\section*{Line tension and the nucleation barrier of gallium droplets on GaAs(001)}

\subsection*{Problem}

Gallium adatoms on GaAs(001) at 500 K condense into liquid droplets. The adatom supersaturation is $S=4$, where $S$ is the adatom density divided by its value in equilibrium with bulk liquid gallium. Treat the droplet as a model system with these assumed parameters:
\begin{itemize}
\item atomic volume of the liquid, $\Omega=0.02$ nm$^3$;
\item surface energy of the liquid, $\gamma=0.7$ J/m$^2$, which equals 4.37 eV/nm$^2$;
\item contact angle without line tension, $\theta_0=70^\circ$;
\item line tension of the droplet edge, $\tau=-3$ eV/nm.
\end{itemize}

(a) Find the contact angles of the caps that are in equilibrium with the adatoms. (b) Find the nucleation barrier. (c) Find the supersaturation at which the barrier vanishes.

\textbf{Premises.} The droplet is an incompressible spherical cap on a flat, inert substrate. The adatoms form an ideal dilute reservoir at fixed $S$ and $T$. The quantities $\gamma$, $\theta_0$ and $\tau$ are constants. The angle $\theta$ is measured through the liquid, and $W$ is the free energy relative to the bare surface with its adatoms.

\subsection*{Solution}

\textbf{Step 1: energy of a cap.} Let the cap have base radius $a$ and height $h$. Its volume is $V=\pi h(3a^2+h^2)/6$ and its curved area is $\pi(a^2+h^2)$. By Young's equation, covering a unit area of substrate with liquid changes the interfacial energy by $-\gamma\cos\theta_0$. The edge of length $2\pi a$ adds $2\pi a\tau$. Hence
\begin{equation}
W=-\Delta g\,V+\pi\gamma(a^2+h^2)-\pi\gamma a^2\cos\theta_0+2\pi a\tau ,
\label{eq:W}
\end{equation}
where the driving force per volume is
\begin{equation}
\Delta g=\frac{k_BT\ln S}{\Omega}.
\end{equation}

\textbf{Step 2: equilibrium conditions.} Write $a=r\sin\theta$ and $h=r(1-\cos\theta)$, with $r$ the radius of curvature. Then
\begin{equation}
\frac{\partial W}{\partial h}=\pi r(1-\cos\theta)(2\gamma-\Delta g\,r)=0
\quad\Rightarrow\quad r^*=\frac{2\gamma}{\Delta g}.
\end{equation}
The line tension does not enter $r^*$. At $r=r^*$ the other derivative is
\begin{equation}
\frac{\partial W}{\partial a}=2\pi\left[\gamma a(\cos\theta-\cos\theta_0)+\tau\right].
\end{equation}
Setting it to zero gives the modified Young equation
\begin{equation}
\cos\theta=\cos\theta_0-\frac{\tau}{\gamma r^*\sin\theta}.
\label{eq:young}
\end{equation}

\textbf{Step 3: energy at equilibrium.} Equation (\ref{eq:young}) replaces $\gamma\cos\theta_0$ in equation (\ref{eq:W}) by $\gamma\cos\theta+\tau/a$. This cancels half of the edge term. The remaining surface terms sum to $3\gamma V/r^*$, and the volume term is $-2\gamma V/r^*$, so
\begin{equation}
W^*=f(\theta)\,W_{\mathrm{hom}}+\pi r^*\tau\sin\theta ,
\label{eq:Wstar}
\end{equation}
\begin{equation}
f(\theta)=\frac{2-3\cos\theta+\cos^3\theta}{4},\qquad
W_{\mathrm{hom}}=\frac{4\pi\gamma r^{*2}}{3}.
\end{equation}

\textbf{Step 4: which cap is the nucleus?} For $\tau<0$, equation (\ref{eq:young}) reads
\begin{equation}
G(\theta)\equiv\sin\theta\,(\cos\theta-\cos\theta_0)=\kappa,\qquad
\kappa=\frac{|\tau|}{\gamma r^*}.
\label{eq:G}
\end{equation}
$G$ is zero at $\theta=0$ and at $\theta_0$, and it has one maximum between them. A value of $\kappa$ below this maximum therefore gives two angles, $\theta_1<\theta_2$.

The second derivatives of $W$ distinguish them. At equilibrium $\partial^2W/\partial h^2=2\pi\gamma\cos\theta$, which is positive here because $\theta<\theta_0<\pi/2$. The determinant of the matrix of second derivatives in $a$ and $h$ is
\begin{equation}
D=(2\pi\gamma)^2\,\frac{dG}{d\theta}.
\end{equation}
At $\theta_1$, $G$ rises and $D>0$, so this cap is a local minimum. At $\theta_2$, $G$ falls and $D<0$, so this cap is a saddle point: the critical nucleus.

A path of caps with $r=r^*$ and increasing $\theta$ connects the states. Along it
\begin{equation}
\frac{dW}{d\theta}=2\pi\gamma r^{*2}\cos\theta\,\left[G(\theta)-\kappa\right].
\label{eq:path}
\end{equation}
The energy first falls from the bare surface to the cap at $\theta_1$, then climbs to $\theta_2$, then falls again. The barrier is therefore measured from the small cap, not from the bare surface:
\begin{equation}
\Delta W=W^*(\theta_2)-W^*(\theta_1).
\label{eq:barrier}
\end{equation}

\textbf{Step 5: numbers for (a) and (b).} The driving force is $\Delta g=2.99$ eV/nm$^3$. It follows that
\begin{equation}
r^*=\frac{2\times 4.37\ \mathrm{eV/nm^2}}{2.99\ \mathrm{eV/nm^3}}=2.93\ \mathrm{nm},
\end{equation}
\begin{equation}
\kappa=\frac{3\ \mathrm{eV/nm}}{4.37\ \mathrm{eV/nm^2}\times 2.93\ \mathrm{nm}}=0.235.
\end{equation}
The homogeneous barrier is $W_{\mathrm{hom}}=157$ eV. Solving equation (\ref{eq:G}) numerically and inserting the two angles in equation (\ref{eq:Wstar}) gives:

\begin{center}
\begin{tabular}{lcc}
 & small cap & critical nucleus\\
\hline
$\theta$ (degrees) & 24.4 & 49.4\\
$a$ (nm) & 1.21 & 2.22\\
atoms, $V/\Omega$ & 30 & 420\\
$f(\theta)W_{\mathrm{hom}}$ (eV) & 0.90 & 12.63\\
$\pi r^*\tau\sin\theta$ (eV) & -11.37 & -20.92\\
$W^*$ (eV) & -10.47 & -8.30\\
\end{tabular}
\end{center}

Equation (\ref{eq:barrier}) gives $\Delta W=2.17$ eV, or 50.4 $k_BT$. The nucleus has a negative energy relative to the bare surface, yet the barrier is positive, because the small cap lies lower still. With $\tau=0$ the same droplet would have $\theta=\theta_0$ and a barrier $f(\theta_0)W_{\mathrm{hom}}=39.71$ eV.

\textbf{Step 6: threshold for (c).} Raising $S$ reduces $r^*$ and raises $\kappa$. The two caps merge when $\kappa$ reaches the maximum of $G$. Setting $dG/d\theta=0$ gives $2\cos^2\theta-\cos\theta_0\cos\theta-1=0$, whose root between $0$ and $\theta_0$ is
\begin{equation}
\cos\theta_s=\frac{\cos\theta_0+\sqrt{\cos^2\theta_0+8}}{4}.
\end{equation}
Here $\theta_s=37.1^\circ$ and $G(\theta_s)=0.275$. Since $\kappa=|\tau|k_BT\ln S/(2\gamma^2\Omega)$, the threshold is
\begin{equation}
S_s=\exp\left[\frac{2\gamma^2\Omega\,G(\theta_s)}{|\tau|k_BT}\right]=5.07.
\end{equation}

Above $S_s$, equation (\ref{eq:path}) is negative for every $\theta$ from $0$ to $\pi/2$, so the energy falls from the bare surface to a hemisphere of radius $r^*$. Let the hemisphere then grow with $a=h=R>r^*$. Its energy changes as
\begin{equation}
\frac{dW}{dR}=-2\pi\Delta g R^2+2\pi\gamma R(2-\cos\theta_0)-2\pi|\tau| .
\end{equation}
This is negative, because $\Delta g R>2\gamma$ and $\cos\theta_0>0$. Growth is downhill all the way, so nucleation is barrierless at a finite supersaturation.

Below the threshold the barrier is sensitive to $S$: repeating Step 5 at $S=4.5$ lowers it to 0.66 eV.

The contact angle $\theta$ is varied in the figure along the path of caps with $r=r^*$, and $W$ is plotted for three supersaturations at $T=500$ K, $\theta_0=70^\circ$ and $\tau=-3$ eV/nm. At $S=4$ and $S=4.5$ the energy has a minimum at the small cap and a maximum at the critical nucleus, and the climb between them is the barrier. At $S=5.5$, above the threshold, both have disappeared and the energy falls all the way.

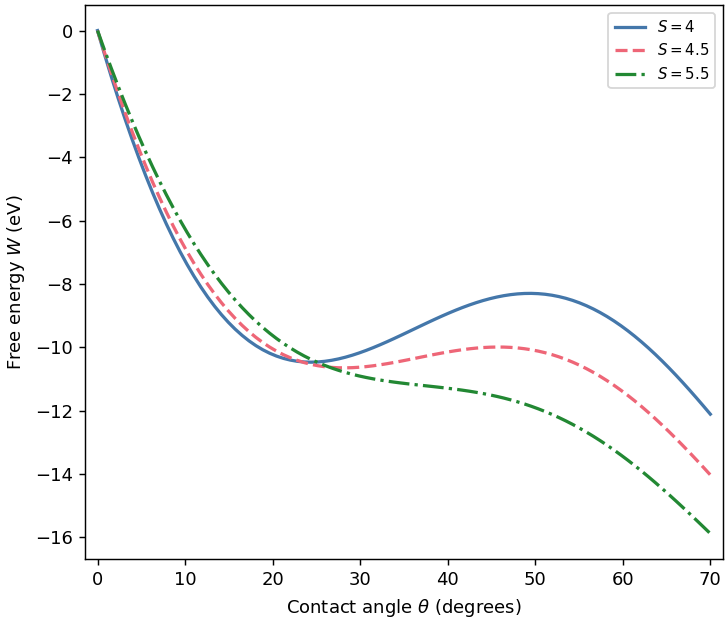

\subsection*{Answer}

(a) The model has two equilibrium caps, with contact angles of 24.4$^\circ$ (metastable) and 49.4$^\circ$ (critical nucleus). (b) The barrier between them is 2.17 eV. (c) The barrier vanishes at $S_s=5.07$.